# Harmonic signals and the Bessel-zero operating point of a PEM ellipsometer

A photoelastic modulator (PEM) puts an oscillating phase difference of amplitude $M$ between two polarisation components of the beam. The harmonics of the detector signal then depend on the ellipsometric angles $\psi$ and $\Delta$ of the sample and on $M$ itself. Below we derive the harmonics, infer all three quantities from the readings of a spectral scan, and carry the errors of the readings through to the results.

## Premises and conventions

- The light is monochromatic and fully polarised, with time factor $e^{+i\Omega t}$. Jones vectors list the p component (in the plane of incidence) first and the s component second.
- The beam passes a polariser, the PEM, the sample and an analyser, in that order. Polariser and analyser are ideal, and each transmits the state $(1,1)/\sqrt2$ of the local p, s basis.
- The PEM is a lossless retarder with its axes along p and s. It delays p relative to s by $\delta(t)=M\sin\omega t$, with no static retardation. We take $\omega\ll\Omega$ and apply its Jones matrix instant by instant.
- The sample is a model oxide film on a semiconductor wafer, isotropic and non-depolarising. It enters through its reflection coefficients, with $r_p/r_s=\tan\psi\,e^{i\Delta}$. We assume $0<\psi<\pi/4$ and take $-\pi<\Delta\le\pi$.
- The detector is linear and has no offset or phase lag. Its gain is the same at DC and at every harmonic, except where a gain error is introduced explicitly.
- $J_n$ is the Bessel function of the first kind, taken at $M$ when no argument is shown. We assume $0<M<M_{\max}$, where $M_{\max}$ = 3.832 rad is the first positive zero of $J_1$. The first positive zero of $J_n$ increases with $n$, so $J_1$ to $J_4$ are positive in this range.

Angles in formulas are in radians. Results for $\psi$ and $\Delta$ are quoted in degrees.

## The detector signal

Behind the polariser the field is $E_0(1,1)/\sqrt2$. The PEM multiplies the p component by $e^{-i\delta}$, the sample multiplies the two components by $r_p$ and $r_s$, and the analyser projects the result onto $(1,1)/\sqrt2$. The transmitted amplitude is

$$E=\frac{E_0}{2}\left(r_p e^{-i\delta}+r_s\right).$$

Its squared modulus contains the cross term $2|r_p||r_s|\cos(\Delta-\delta)$. Since $2|r_p||r_s|/(|r_p|^2+|r_s|^2)=\sin2\psi$, the signal $I=|E|^2$ is

$$I(t)=K\left[1+\sin2\psi\,\cos(\Delta-M\sin\omega t)\right],\qquad K=\frac{|E_0|^2}{4}\left(|r_p|^2+|r_s|^2\right).\tag{1}$$

Define the two sample terms

$$S=\sin2\psi\,\sin\Delta,\qquad C=\sin2\psi\,\cos\Delta .$$

The bracket in (1) is then $1+C\cos(M\sin\omega t)+S\sin(M\sin\omega t)$. The Jacobi–Anger expansions are

$$\cos(M\sin\omega t)=J_0+2\sum_{k=1}^{\infty}J_{2k}\cos 2k\omega t,$$

$$\sin(M\sin\omega t)=2\sum_{k=0}^{\infty}J_{2k+1}\sin(2k+1)\omega t .$$

Inserting them gives

$$I=I_0+I_1\sin\omega t+I_2\cos2\omega t+I_3\sin3\omega t+I_4\cos4\omega t+\dots$$

with the DC level and the first two amplitudes

$$I_0=KD,\quad D=1+J_0C,\qquad I_1=2KJ_1S,\qquad I_2=2KJ_2C.\tag{2}$$

The next two are $I_3=2KJ_3S$ and $I_4=2KJ_4C$. All amplitudes are signed peak values. Odd harmonics carry $S$, even harmonics carry $C$, and the DC level carries $C$ through $J_0$.

Because $|J_0|\le1$ and $|C|<1$, the factor $D$ is positive. Dividing by the DC level removes $K$, and with it the source power. The readings are the ratios $R_n=I_n/I_0$:

$$R_1=\frac{2J_1S}{D},\quad R_2=\frac{2J_2C}{D},\quad R_3=\frac{2J_3S}{D},\quad R_4=\frac{2J_4C}{D}.\tag{3}$$

## The Bessel-zero operating point

The first zero of $J_0$ lies at $M_0$ = 2.405 rad. There $D=1$ and $I_0=K$, so the DC level is free of the sample term $C$. It still depends on the sample's reflectance through $K$. The first two ratios become proportional to $S$ and $C$:

$$S=\frac{R_1}{2J_1(M_0)},\qquad C=\frac{R_2}{2J_2(M_0)}.\tag{4}$$

The denominators are $2J_1(M_0)$ = 1.0383 and $2J_2(M_0)$ = 0.8635. We call (4) the *Bessel-zero shortcut*.

The zero is simple, because $J_0'=-J_1$ does not vanish there. To first order in the offset,

$$D=1-J_1(M_0)\,C\,(M-M_0).$$

A drift of $M$ therefore brings the sample term back into the DC level linearly. Using (4) requires knowing that $M$ is at $M_0$, so we treat $M$ as an unknown.

## The readings

The following values were made for this exercise and are rounded to four decimals. They represent a scan over three wavelengths, with the PEM drive amplitude held fixed and $M$ uncalibrated.

| $\lambda$ (nm) | $R_1$ | $R_2$ | $R_3$ | $R_4$ |
|---|---|---|---|---|
| 430 | 0.6166 | -0.3859 | 0.2360 | -0.0575 |
| 450 | 0.6102 | -0.3648 | 0.2033 | -0.0494 |
| 470 | 0.6002 | -0.3481 | 0.1753 | -0.0415 |

The errors of the ratios are assumed to be independent, with zero mean and a common standard deviation $\sigma_R$ = 0.0005 that includes the rounding. The wavelengths are taken as error-free.

The problem is to find $M$, $\psi$ and $\Delta$ at each wavelength with their uncertainties, and to locate the Bessel zero in the scan. We use $R_1$, $R_2$ and $R_3$ for the three unknowns and keep $R_4$ as a check.

## Inverting the readings

### Step 1: the modulation amplitude

For $S\neq0$, both $S$ and $D$ cancel from the quotient of the odd harmonics:

$$\frac{R_3}{R_1}=\frac{J_3(M)}{J_1(M)}.\tag{5}$$

To show that this fixes $M$, introduce the logarithmic derivatives

$$L_n=\frac{J_n'}{J_n}=\frac{J_{n-1}}{J_n}-\frac{n}{M},\qquad g=L_3-L_1=\frac{d}{dM}\ln\frac{J_3}{J_1},$$

where the second form of $L_n$ is the Bessel recurrence relation. Bessel's equation, written as $(xJ_n')'=(n^2/x-x)J_n$ for functions of $x$, gives

$$\frac{d}{dx}\left[x\left(J_1J_3'-J_3J_1'\right)\right]=\frac{8J_1J_3}{x}.$$

The square bracket vanishes at $x=0$. Integrating up to $M$ and dividing by $MJ_1J_3$ yields

$$g=\frac{8}{MJ_1J_3}\int_0^M\frac{J_1(x)J_3(x)}{x}\,dx>0 .$$

Thus $J_3/J_1$ rises strictly, from zero at $M\to0$ to infinity at $M\to M_{\max}$. Each positive value of $R_3/R_1$ gives one root of (5) in the assumed range, which we find numerically.

### Step 2: the sample terms

The second relation in (3) gives $C=R_2D/(2J_2)$. Substituting this into $D=1+J_0C$ and solving for $D$, we obtain

$$D=\frac{2J_2}{2J_2-R_2J_0},\qquad S=\frac{R_1D}{2J_1},\qquad C=\frac{R_2D}{2J_2}.\tag{6}$$

At $M=M_0$ these reduce to the shortcut (4).

### Step 3: the angles

With $P=\sqrt{S^2+C^2}$,

$$\psi=\tfrac12\arcsin P,\qquad \cos\Delta=\frac{C}{P},\qquad \sin\Delta=\frac{S}{P}.\tag{7}$$

The signs of $S$ and $C$ fix the quadrant of $\Delta$. The factor $D$ cancels from $\tan\Delta=R_1J_2/(R_2J_1)$, so $\Delta$ does not depend on the DC level.

Two choices here rest on the premises. Equation (1) is unchanged by $\psi\to\pi/2-\psi$, and the assumption $\psi<\pi/4$ selects the branch. Shifting the time origin by half a modulation period reverses $R_1$ and $R_3$ and turns $\Delta$ into $-\Delta$. The sign of $\Delta$ is therefore tied to the convention $\delta=+M\sin\omega t$.

### The steps applied to the scan

At 470 nm the quotient $R_3/R_1$ is 0.2921, and (5) gives $M$ = 2.200 rad. There $J_0$ = 0.1102, $J_1$ = 0.5559 and $J_2$ = 0.3951. Equations (6) and (7) then give $\psi$ = 20.82° and, with $S>0$ and $C<0$, $\Delta$ = 129.22°. The intermediate values for all three wavelengths are:

| $\lambda$ (nm) | $R_3/R_1$ | $M$ (rad) | $D$ | $S$ | $C$ |
|---|---|---|---|---|---|
| 430 | 0.3827 | 2.404 | 0.9997 | 0.5934 | -0.4470 |
| 450 | 0.3332 | 2.300 | 0.9760 | 0.5515 | -0.4302 |
| 470 | 0.2921 | 2.200 | 0.9537 | 0.5148 | -0.4201 |

The modulation amplitude falls as the wavelength grows. At the longest wavelength the DC level lies 4.6% below $K$.

## How the errors carry through

We work to first order in the errors, with $S$ and $C$ nonzero, and write $e_n=dR_n/R_n$ for the relative error of a reading. The logarithmic differential of (5) is $e_3-e_1=g\,dM$, so

$$dM=\frac{e_3-e_1}{g}.\tag{8}$$

The logarithmic differentials of $S$ and $C$ in (6) are

$$\frac{dS}{S}=e_1-L_1\,dM+\frac{dD}{D},\qquad \frac{dC}{C}=e_2-L_2\,dM+\frac{dD}{D}.$$

From $D=1+J_0C$ we have $dD=J_0\,dC-J_1C\,dM$. Inserting $dC$ and using $1-J_0C/D=1/D$ gives

$$\frac{dD}{D}=J_0C\,e_2-C\,(J_1+J_0L_2)\,dM .$$

Abbreviate $W=\sin\Delta\cos\Delta$ and $T=\tfrac12\tan2\psi$. Differentiating $\tan\Delta=S/C$ and $\sin^22\psi=S^2+C^2$ gives

$$d\Delta=W\left(\frac{dS}{S}-\frac{dC}{C}\right),\qquad d\psi=T\left(\sin^2\!\Delta\,\frac{dS}{S}+\cos^2\!\Delta\,\frac{dC}{C}\right).$$

Substituting the three preceding differentials, we find

$$d\Delta=W(e_1-e_2)+\Delta_M\,dM,\tag{9}$$

$$d\psi=T\left[\sin^2\!\Delta\;e_1+(\cos^2\!\Delta+J_0C)\,e_2\right]+\psi_M\,dM,\tag{10}$$

where

$$\Delta_M=W(L_2-L_1),\qquad \psi_M=-T\left[L_1\sin^2\!\Delta+L_2\cos^2\!\Delta+C(J_1+J_0L_2)\right].\tag{11}$$

The quantities $\Delta_M$ and $\psi_M$ are the changes of the inferred angles per unit change of the $M$ used in step 2, at fixed $R_1$ and $R_2$. At 470 nm they are $\Delta_M$ = -0.369 and $\psi_M$ = 0.094, in radians per radian.

The error $dM$ is not independent of $e_1$, so we insert (8) into (9) and (10) before adding variances:

$$d\Delta=\left(W-\frac{\Delta_M}{g}\right)e_1-W e_2+\frac{\Delta_M}{g}\,e_3,$$

$$d\psi=\left(T\sin^2\!\Delta-\frac{\psi_M}{g}\right)e_1+T(\cos^2\!\Delta+J_0C)\,e_2+\frac{\psi_M}{g}\,e_3 .$$

For any of the three results $X$, the derivative $\partial X/\partial R_n$ is the coefficient of $e_n$ divided by $R_n$. At 470 nm the derivatives, in radians, are:

| $X$ | $\partial X/\partial R_1$ | $\partial X/\partial R_2$ | $\partial X/\partial R_3$ |
|---|---|---|---|
| $M$ | -1.256 | 0 | 4.302 |
| $\psi$ | 0.327 | -0.451 | 0.404 |
| $\Delta$ | -0.352 | -1.407 | -1.589 |

For independent readings of equal variance,

$$\operatorname{cov}(X,Y)=\sigma_R^2\sum_{n=1}^{3}\frac{\partial X}{\partial R_n}\frac{\partial Y}{\partial R_n},\qquad \sigma_X^2=\operatorname{cov}(X,X).\tag{12}$$

This gives the results of the scan, each with one standard deviation:

| $\lambda$ (nm) | $M$ (rad) | $\psi$ (degrees) | $\Delta$ (degrees) |
|---|---|---|---|
| 430 | 2.4037 ± 0.0017 | 23.99 ± 0.03 | 126.99 ± 0.05 |
| 450 | 2.2995 ± 0.0020 | 22.19 ± 0.02 | 127.96 ± 0.06 |
| 470 | 2.2003 ± 0.0022 | 20.82 ± 0.02 | 129.22 ± 0.06 |

At 430 nm, $M$ agrees with $M_0$ within one standard deviation. At 470 nm it lies 0.205 rad below $M_0$, which is 91 standard deviations. The results at one wavelength are correlated because they share readings: at 470 nm the correlation coefficient of $M$ and $\Delta$ is -0.66.

For $M$, equation (12) reads

$$\sigma_M=\frac{\sigma_R}{g}\sqrt{\frac1{R_1^2}+\frac1{R_3^2}}=\frac{\sigma_RD}{2g|S|}\sqrt{\frac1{J_1^2}+\frac1{J_3^2}}.$$

The third harmonic is the weaker of the two odd signals and supplies 92% of the variance of $M$ at 470 nm. The factor $1/|S|$ shows that step 1 loses precision as $\Delta$ approaches $0$ or $\pi$. Likewise, the factor $T$ in (10) and (11) makes $\sigma_\psi$ grow as $\psi$ approaches $\pi/4$.

## The check with the fourth harmonic

Equation (3) predicts $\hat R_4=R_2J_4/J_2$ at the inferred $M$. Define the residual $z=R_4-\hat R_4$ and the abbreviation $\eta=(L_4-L_2)/g$. With (8),

$$dz=dR_4-\hat R_4\left[e_2+\eta\,(e_3-e_1)\right],$$

$$\sigma_z^2=\sigma_R^2\left[1+\hat R_4^2\left(\frac1{R_2^2}+\frac{\eta^2}{R_1^2}+\frac{\eta^2}{R_3^2}\right)\right].$$

In order of increasing wavelength, $z/\sigma_z$ is 0.6, -0.8 and 1.0. Each residual is smaller than two standard deviations, so the fourth harmonic is consistent with the $M$ taken from the odd ones.

The same differentials give the effect of gain errors.

**A common gain error.** If all harmonics are too large by a fraction $\varepsilon$ relative to the DC channel, every $e_n$ equals $\varepsilon$. Then $dM=d\Delta=dz=0$, while (10) gives $d\psi=TD\varepsilon$. For an assumed $\varepsilon$ = 0.01, the shift of $\psi$ at 470 nm is 0.24°, and the residual does not reveal it.

**A gain error in the third harmonic.** If $e_3=\varepsilon$ and the other readings are correct, then $dM=\varepsilon/g$, $d\Delta=\Delta_M\varepsilon/g$ and $dz=-\hat R_4\eta\varepsilon$. For the same $\varepsilon$ and wavelength, $M$ shifts by 0.0075 rad and $\Delta$ by -0.16°, which in magnitude is more than twice $\sigma_\Delta$. The residual moves by 0.67 of its standard deviation. The quoted uncertainties therefore depend on the premise of equal gains even when the check is passed.

## Locating the Bessel zero in the scan

If the PEM produces an optical path difference of amplitude $\Lambda$, then

$$M=\frac{2\pi\Lambda}{\lambda}.$$

As a model of the modulator, we assume that $\Lambda$ is proportional to the drive amplitude and independent of wavelength over the scan. Each wavelength then gives an estimate $\Lambda_i=M_i\lambda_i/2\pi$ with standard deviation $\sigma_i=\sigma_{M,i}\lambda_i/2\pi$. In order of increasing wavelength, the estimates are 164.50 ± 0.12 nm, 164.69 ± 0.14 nm and 164.59 ± 0.17 nm.

Minimising $\chi^2=\sum_i(\Lambda_i-\Lambda)^2/\sigma_i^2$ gives the weighted mean

$$\Lambda=\frac{\sum_i\Lambda_i/\sigma_i^2}{\sum_i1/\sigma_i^2},\qquad \sigma_\Lambda=\Big(\sum_i1/\sigma_i^2\Big)^{-1/2}.$$

The result is $\Lambda$ = 164.58 ± 0.08 nm, with $\chi^2$ = 1.1 for two degrees of freedom. The drift of $M$ is thus compatible with a single $\Lambda$.

In this model the Bessel zero lies at $\lambda_0=2\pi\Lambda/M_0$, which is 430.0 ± 0.2 nm. Holding $M=M_0$ at another wavelength requires multiplying the drive amplitude by $\lambda/\lambda_0$. At 470 nm this factor is 1.0930 ± 0.0005. Both $\lambda_0$ and the factor have the relative uncertainty $\sigma_\Lambda/\Lambda$.

## The cost of assuming the Bessel zero

Applying the shortcut (4) to the readings at 470 nm amounts to using $M_0$ in step 2 in place of the inferred $M$:

| Analysis | $\psi$ (degrees) | $\Delta$ (degrees) |
|---|---|---|
| Inferred $M$ | 20.82 | 129.22 |
| Shortcut (4) | 22.40 | 124.89 |
| Bias of the shortcut | 1.58 | -4.33 |

In magnitude, these biases are 80 times $\sigma_\psi$ and 70 times $\sigma_\Delta$. The fourth harmonic exposes the wrong $M$: with $M_0$ in $\hat R_4$, the residual is 0.0107, or 21 times $\sigma_R$.

The shortcut makes two substitutions: it sets $D=1$, and it takes $J_1$ and $J_2$ at the wrong argument. Setting $D=1$ by itself divides both $S$ and $C$ by $D$. That leaves $\Delta$ unchanged and replaces $\sin2\psi$ by $P/D$, which shifts $\psi$ by 1.26°. The remaining bias of $\psi$ and the whole bias of $\Delta$ come from the wrong $J_1$ and $J_2$.

The bias of the shortcut is plotted against the true $M$, with the sample held at the angles found at 470 nm, $\psi$ = 20.82° and $\Delta$ = 129.22°. The left edge corresponds to the readings at that wavelength, and all three curves pass through zero with nonzero slope at $M_0$ = 2.405 rad. On either side the biases of $\psi$ and $\Delta$ have opposite signs, that of $\Delta$ is the larger in magnitude, and setting $D=1$ accounts for more than half of the bias of $\psi$.

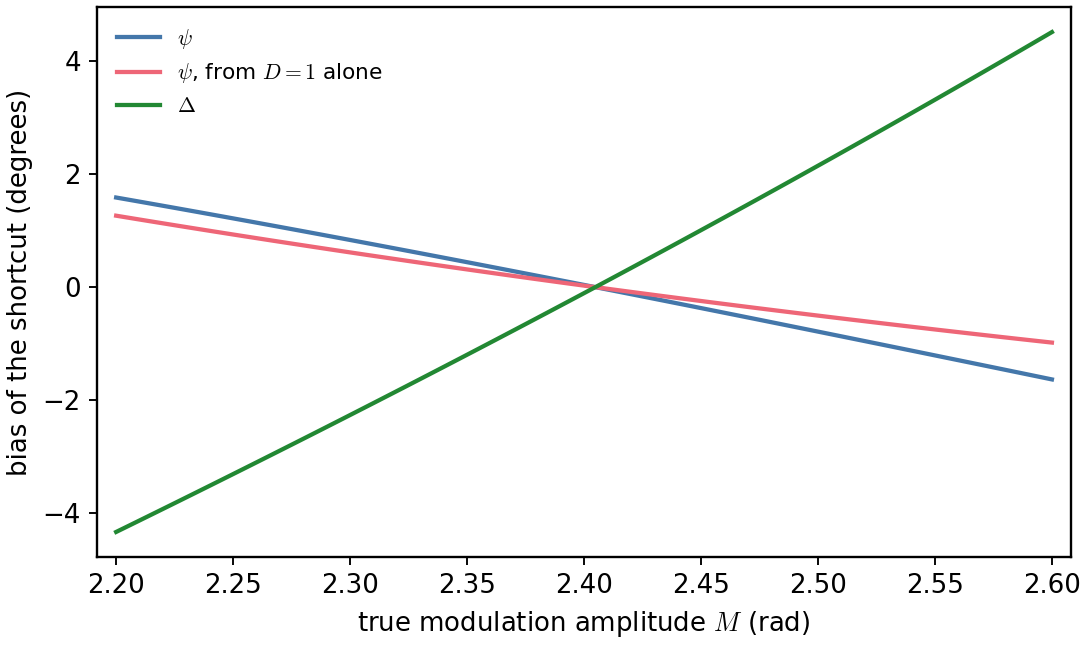

The first-order estimates of the biases are $\Delta_M(M_0-M)$ = -4.33° and $\psi_M(M_0-M)$ = 1.10°. The finite bias is the integral of the sensitivity from $M$ to $M_0$. The sensitivity $\psi_M$ is 0.094 at the start of that interval and 0.183 at its end, and the bias of $\psi$ lies between the first-order estimates made with these two values.

Equation (11) also sets a tolerance on the operating point. At $M_0$ the recurrence $J_0+J_2=2J_1/M$ gives $J_2=2J_1/M_0$. Hence $L_1=-1/M_0$ and $L_2=M_0/2-2/M_0$, and

$$\Delta_M\big|_{M_0}=\left(\frac{M_0}{2}-\frac1{M_0}\right)\sin\Delta\cos\Delta .$$

With the angles found at 430 nm this is -0.378. To first order, the shortcut's bias in $\Delta$ stays below the $\sigma_\Delta$ found there as long as $|M-M_0|<\sigma_\Delta/|\Delta_M|$, a limit of 0.0023 rad. At fixed drive, $|dM|/M=|d\lambda|/\lambda$, so the limit corresponds to ±0.42 nm around $\lambda_0$. Outside this window, the bias can be avoided by scaling the drive by $\lambda/\lambda_0$ or by inferring $M$ from (5) and using (6).